\section*{Premises and the plug-in rule}

I want the error of a linear rule that must tell a leak (L) from a pump fault (P) in a chemical vapour deposition (CVD) tool, when it reads $p$ sensors and has been trained on $n$ labelled runs of each fault. I take the two faults as equally likely. A run gives a Gaussian vector $x$ of $p$ readings, with mean $\mu_L$ or $\mu_P$ and a common covariance $\Sigma$ that is known and positive definite. All runs, for training and for testing, are independent. I write $\Phi$ and $\varphi$ for the standard normal distribution function and density, and angle brackets for averages. The Mahalanobis separation $D>0$ is defined by
\begin{equation}
D^2=(\mu_L-\mu_P)^{T}\Sigma^{-1}(\mu_L-\mu_P).
\end{equation}
The plug-in rule is the likelihood-ratio rule with the sample means $m_L$ and $m_P$ in place of the true means. It reports a leak when
\begin{equation}
(m_L-m_P)^{T}\Sigma^{-1}\left(x-\frac{m_L+m_P}{2}\right)>0,
\end{equation}
and a pump fault otherwise.

Since $\Sigma$ is known, I can subtract the midpoint of the true means, multiply by $\Sigma^{-1/2}$ and rotate the axes. The new coordinates $y$, which I call channels, have unit covariance, and the class means lie at $\pm(D/2)e_1$, with the plus sign for the leak and $e_1$ the first unit vector. In these coordinates let $d$ be the difference of the sample means and $\epsilon$ their midpoint. Each sample mean has covariance $I/n$, with $I$ the identity matrix, so
\begin{equation}\label{eq:train}
d\sim N\!\left(De_1,\frac{2}{n}I\right),\qquad
\epsilon\sim N\!\left(0,\frac{1}{2n}I\right).
\end{equation}
The sum and the difference of two independent Gaussian vectors of equal covariance are independent, so $d$ and $\epsilon$ are independent. The rule now reports a leak when $d\cdot(y-\epsilon)>0$.

Let $\theta$ be the angle between $d$ and $e_1$, and let $\xi=d\cdot\epsilon/|d|$ be the displacement of the boundary along its normal. For a fixed training set the score $d\cdot(y-\epsilon)/|d|$ is normal with unit variance and mean $\pm(D/2)\cos\theta-\xi$. Averaging over the two faults, I get the error of that trained rule,
\begin{equation}\label{eq:cond}
E=\frac12\,\Phi\!\left(-\frac D2\cos\theta+\xi\right)
+\frac12\,\Phi\!\left(-\frac D2\cos\theta-\xi\right).
\end{equation}
Training therefore acts through two numbers, a tilt and a displacement. With the true means both vanish, and I recover the Bayes error $E_B=\Phi(-D/2)$.

\section*{The smallest model: two channels}

With a single channel and the correct midpoint, $\cos\theta=\pm1$ and the error is $\Phi(\mp D/2)$. Such a rule cannot vary continuously with $p/n$. A continuous tilt needs a plane, so I take two channels: the first carries the whole fault signature, and the second has the same distribution under both faults.

By \eqref{eq:train}, each of the $p$ components of $d$ has an error of variance $2/n$, and the mean squared length of the error vector is $2p/n$. I define the model by giving the error this length, placing all of it in the second channel, and keeping the midpoint correct:
\begin{equation}\label{eq:model}
d=(D,s),\qquad \epsilon=0,\qquad s^2=\frac{2p}{n}.
\end{equation}
The score is then $Dy_1+sy_2$. For a leak its mean is $D^2/2$, because $y_2$ has zero mean, and its variance is $D^2+s^2$. For a pump fault the mean changes sign and the variance stays the same. Both faults are thus misclassified with probability
\begin{equation}\label{eq:E0}
E_0=\Phi(-h_0)=\Phi\!\left(-\frac{D^2}{2\sqrt{D^2+2p/n}}\right),
\qquad h_0=\frac{D^2}{2\sqrt{D^2+s^2}}.
\end{equation}
No limit has been taken within the model. The second channel adds variance to the score and nothing to its mean. The boundary is tilted by an angle $\theta_0$ with $\tan\theta_0=s/D$, and the rule performs like a Bayes rule at the reduced separation
\begin{equation}\label{eq:Deff}
D_{\mathrm{eff}}=D\cos\theta_0=\frac{D}{\sqrt{1+2p/(nD^2)}}.
\end{equation}

\section*{The general statement}

I return to $p$ channels and random training sets. The vectors $e_1$ and $d$ span a plane, so I split $d$ into its component $u$ along $e_1$ and a perpendicular part of squared length $w$. From \eqref{eq:train},
\begin{equation}
u=D+\sqrt{\frac2n}\,z,\qquad w=\frac2n\,\chi^2_{p-1},\qquad
\cos\theta=\frac{u}{\sqrt{u^2+w}},
\end{equation}
where $z$ is standard normal and independent of the chi-squared variable, which has $p-1$ degrees of freedom. For every given $d$, the displacement $\xi$ is normal with zero mean and variance $1/(2n)$, so it is independent of $u$ and $w$. The moments I need are
\begin{equation}\label{eq:mom}
\langle u\rangle=D,\quad \mathrm{Var}\,u=\frac2n,\quad
\langle w\rangle=s^2-\frac2n,\quad
\mathrm{Var}\,w=\frac{4s^2}{n}-\frac{8}{n^2}.
\end{equation}

Now let $p$ and $n$ both grow, with $D$ and the ratio $p/n$ fixed. The variances of $u$, $w$ and $\xi$ tend to zero, and Chebyshev's inequality gives $u\to D$, $w\to s^2$ and $\xi\to0$ in probability. These are the values that define the model \eqref{eq:model}. Since \eqref{eq:cond} is continuous at that point,
\begin{equation}\label{eq:limit}
E\;\longrightarrow\;\Phi\!\left(-\frac{D^2}{2\sqrt{D^2+2p/n}}\right)
\qquad (p,n\to\infty,\ p/n\ \text{fixed})
\end{equation}
in probability. The error is bounded, so its mean $\bar E$ over training sets has the same limit.

The proof uses large $n$ as well as large $p$. The error of $u$ comes from one channel and disappears as $n$ grows. The quantity $w$ collects the errors of $p-1$ channels and stays finite, while its relative fluctuation disappears. The second channel of my model stands for the direction of this accumulated error.

\section*{The mean error at finite $p$ and $n$}

To compare the model with a finite training set I need $\bar E$ without a limit. By symmetry it is enough to consider a leak. The vector $y-\epsilon$ is independent of $d$ and has mean $(D/2)e_1$ and covariance $\kappa^2I$. I normalise both vectors by setting $A=\sqrt{n/2}\,d$ and $B=(y-\epsilon)/\kappa$. They have unit covariance and means $ae_1$ and $be_1$, where
\begin{equation}
\kappa=\sqrt{1+\frac{1}{2n}},\qquad a=D\sqrt{\frac n2},\qquad b=\frac{D}{2\kappa}.
\end{equation}
A mistake occurs when $A\cdot B<0$. Averaging over $B$ first gives
\begin{equation}\label{eq:angle}
\bar E=\left\langle\Phi\!\left(-\frac{D\cos\theta}{2\kappa}\right)\right\rangle .
\end{equation}

For a form that I can evaluate as a single integral, I use the characteristic function of $A\cdot B$. In the first channel the average over $B_1$ gives $\exp(itbA_1-t^2A_1^2/2)$, and the remaining average over $A_1$ is a Gaussian integral. Each other channel gives the same expression with $a=b=0$, which is $(1+t^2)^{-1/2}$. The product over the channels is
\begin{equation}
\left\langle e^{itA\cdot B}\right\rangle=(1+t^2)^{-p/2}
\exp\!\left[\frac{2iabt-(a^2+b^2)t^2}{2(1+t^2)}\right].
\end{equation}
The distribution of $A\cdot B$ is continuous, so the Gil-Pelaez inversion formula applies: the probability of a negative value is $1/2$ minus $1/\pi$ times the integral, over positive $t$, of the imaginary part of this function divided by $t$. With $t=\tan\psi$ I obtain
\begin{equation}\label{eq:finite}
\bar E=\frac12-\frac1\pi\int_0^{\pi/2}\cos^{p-1}\!\psi\;
e^{-(a^2+b^2)\sin^2\psi/2}\,
\frac{\sin(ab\sin\psi\cos\psi)}{\sin\psi}\,d\psi .
\end{equation}
For $p=1$ a mistake means that two independent normal numbers have opposite signs, so
\begin{equation}\label{eq:one}
\bar E_{p=1}=\Phi(a)\Phi(-b)+\Phi(-a)\Phi(b).
\end{equation}
This closed form gives me an independent check on the integral.

\section*{What the two-channel model leaves out}

The model omits the displacement of the boundary and the fluctuations of $u$ and $w$. I restore them to first order in $1/n$ at fixed $D$ and $p/n$. Let $Q=D^2+s^2$ and $q=s^2/Q=\sin^2\theta_0$, and write $C(u,w)=\cos\theta$. At $u=D$, $w=s^2$ its derivatives are
\begin{equation}
C_u=\frac{s^2}{Q^{3/2}},\quad C_{uu}=-\frac{3Ds^2}{Q^{5/2}},\quad
C_w=-\frac{D}{2Q^{3/2}},\quad C_{ww}=\frac{3D}{4Q^{5/2}}.
\end{equation}
By \eqref{eq:mom} and the independence of $u$ and $w$, the mean of $C$ shifts by $(C_{uu}-2C_w+2s^2C_{ww})/n$, and its variance is $(2C_u^2+4s^2C_w^2)/n$, both to first order. Substitution gives
\begin{equation}\label{eq:cosmom}
\langle C\rangle-\cos\theta_0\simeq\frac{\cos\theta_0}{nQ}\left(1-\frac{3q}{2}\right),
\qquad \mathrm{Var}\,C\simeq\frac{q(1+q)}{nQ}.
\end{equation}

In \eqref{eq:angle} I put $h=DC/(2\kappa)$ and use $1/\kappa\simeq1-1/(4n)$. Because $D^2/Q=1-q$, the variance of $h$ is $q(1-q^2)/(4n)$ to this order. The first two derivatives of $\Phi(-h)$ are $-\varphi(h)$ and $h\varphi(h)$, and hence
\begin{equation}\label{eq:corr}
\bar E=E_0+\frac{K}{n}+O(n^{-2}),\qquad
K=h_0\varphi(h_0)\left[\frac14+\frac{3q-2}{2Q}+\frac{q(1-q^2)}{8}\right].
\end{equation}
The remainder has this order because the averaged function is bounded, is smooth near the expansion point, and the third and fourth central moments of $u$ and $w$ are $O(n^{-2})$. The three terms in the bracket come, in order, from the displacement of the boundary, the shift of the mean of $\cos\theta$, and the variance of $\cos\theta$.

The same expansion gives the scatter of $E$ between training sets. Equation \eqref{eq:cond} is even in $\xi$, so the displacement contributes to the variance of $E$ at order $n^{-2}$. The leading standard deviation comes from the tilt:
\begin{equation}\label{eq:sd}
\sigma_E\simeq\varphi(h_0)\sqrt{\frac{q(1-q^2)}{4n}}.
\end{equation}

\section*{Numbers for leak versus pump fault}

I take $p=30$ sensors and $n=15$ runs of each fault, with every reading scaled to unit standard deviation within a class. The fault signature is an assumed model, and the errors below belong to that model. Two sensors, which I label chamber pressure $x_1$ and foreline pressure $x_2$, have an assumed correlation $\rho=0.5$. The leak mean minus the pump mean is $+g$ on the first and $-g$ on the second, with an assumed $g=1.5$. The remaining sensors are assumed uncorrelated with this pair and to have equal means under both faults. Then
\begin{equation}
D^2=\frac{2g^2}{1-\rho},\qquad D=3.
\end{equation}

With readings measured from the true midpoint, I can realise the two channels on this pair:
\begin{equation}
y_1=\frac{x_1-x_2}{\sqrt{2(1-\rho)}},\qquad
y_2=\frac{x_1+x_2}{\sqrt{2(1+\rho)}}.
\end{equation}
Here $s^2=4$. The model \eqref{eq:model} is the rule that has learned the signature $(g+\tau,-g+\tau)$ in place of $(g,-g)$, with a false common shift $\tau=s\sqrt{(1+\rho)/2}=1.73$. Its boundary is tilted by 33.7 degrees, and its effective separation is $D_{\mathrm{eff}}=2.50$. The error rises from $E_B=6.68\,\%$ to $E_0=10.60\,\%$.

For the full problem, the integral \eqref{eq:finite} gives $\bar E=10.97\,\%$. The two-channel model thus accounts for $91\,\%$ of the excess of $\bar E$ over the Bayes error. The three terms of $K/n$ are $0.381$, $-0.063$ and $0.053$ percentage points, so the displacement of the boundary is the largest of them. Adding all three to $E_0$ gives $10.97\,\%$, which removes more than nine tenths of the gap between $E_0$ and $\bar E$. By \eqref{eq:sd}, the error of an individual trained rule has a leading-order standard deviation of 1.25 percentage points, which is larger than that gap.

To follow the limit \eqref{eq:limit}, I scale $p$ and $n$ together. In every row of the table $D$ and $p/n$ are the same, and so $E_0=10.60\,\%$ throughout.

\begin{center}
\begin{tabular}{rrccc}
\hline
$p$ & $n$ & $\bar E$ (\%) & $E_0+K/n$ (\%) & $n(\bar E-E_0)$\\
\hline
2 & 1 & 15.31 & 16.16 & 0.0471\\
10 & 5 & 11.67 & 11.71 & 0.0533\\
30 & 15 & 10.97 & 10.97 & 0.0548\\
120 & 60 & 10.69 & 10.69 & 0.0554\\
480 & 240 & 10.62 & 10.62 & 0.0556\\
\hline
\end{tabular}
\end{center}

The mean error falls towards $E_0$ from above along these rows, and the last column approaches $K=0.0556$, as \eqref{eq:corr} requires. For the check at $p=1$ I take one example per fault and the same $D$: the integral \eqref{eq:finite} gives $12.354\,\%$ and the closed form \eqref{eq:one} gives $12.354\,\%$.

\section*{Consequences}

By \eqref{eq:Deff}, the fraction of the separation that survives training depends on the single ratio $2p/(nD^2)$, which is 0.444 in my example. At fixed $D$, expanding \eqref{eq:E0} for small $p/n$ gives
\begin{equation}
E_0=\Phi\!\left(-\frac D2\right)+\frac{\varphi(D/2)}{2D}\,\frac pn
+O\!\left(\frac{p^2}{n^2}\right).
\end{equation}
The error therefore reduces to $\Phi(-D/2)$ for $n$ much larger than $p$. To keep $D_{\mathrm{eff}}$ at or above a fraction $\eta<1$ of $D$, the two-channel model requires
\begin{equation}
n\ge\frac{2p}{D^2}\,\frac{\eta^2}{1-\eta^2}.
\end{equation}
For $\eta=0.95$ and $p=30$ this means at least 62 runs of each fault.

The ratio $2p/(nD^2)$ can also be lowered by removing sensors that have equal means under both faults and are uncorrelated with those retained, since such sensors contribute nothing to $D^2$. If the two pressure sensors are selected before the training data are seen, $D$ is unchanged and $p=2$. With the same 15 runs per fault I then find $E_0=6.97\,\%$ and $\bar E=7.15\,\%$, both below their values for the full sensor set.

The error approaches the Bayes value $E_B$ with far fewer training runs for the pressure pair, $p=2$, than for all $p=30$ sensors. For both sets I plot the mean error $\bar E$ from \eqref{eq:finite} and the two-channel error $E_0$ from \eqref{eq:E0} against $n$, at fixed $D=3$. The two-channel model lies below $\bar E$ by several percentage points at $n=1$, and the gap closes as $n$ grows.

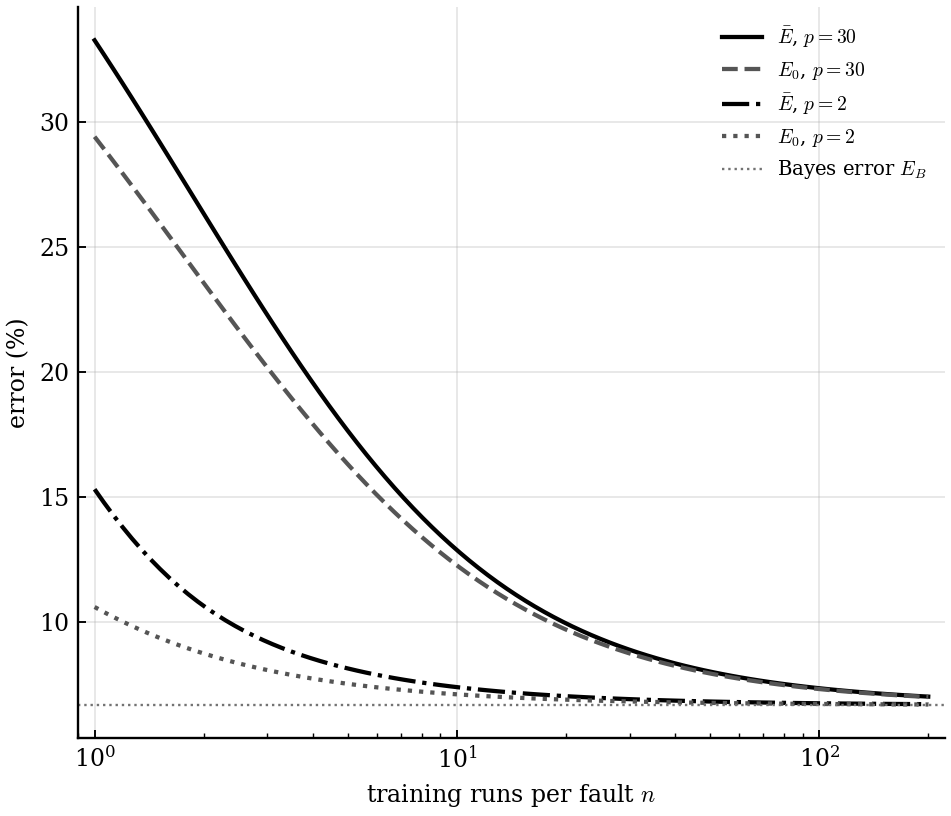

Conversely, suppose that one added sensor raises $D^2$ by $\Delta$. It lowers $E_0$ if it raises $D_{\mathrm{eff}}^2$, that is, if $(D^2+\Delta)^2/(Q+\Delta+2/n)>D^4/Q$. Clearing the denominators gives $Q\Delta^2+D^2(D^2+2s^2)\Delta>2D^4/n$, and for $\Delta\ge0$ this is equivalent to
\begin{equation}
\Delta>\frac{D^2}{2Q}\left[\sqrt{(D^2+2s^2)^2+\frac{8Q}{n}}-(D^2+2s^2)\right].
\end{equation}
For my model tool with 30 sensors the threshold is 0.0702. A further sensor that adds a positive amount smaller than this to $D^2$ lowers the Bayes error and raises the plug-in error $E_0$.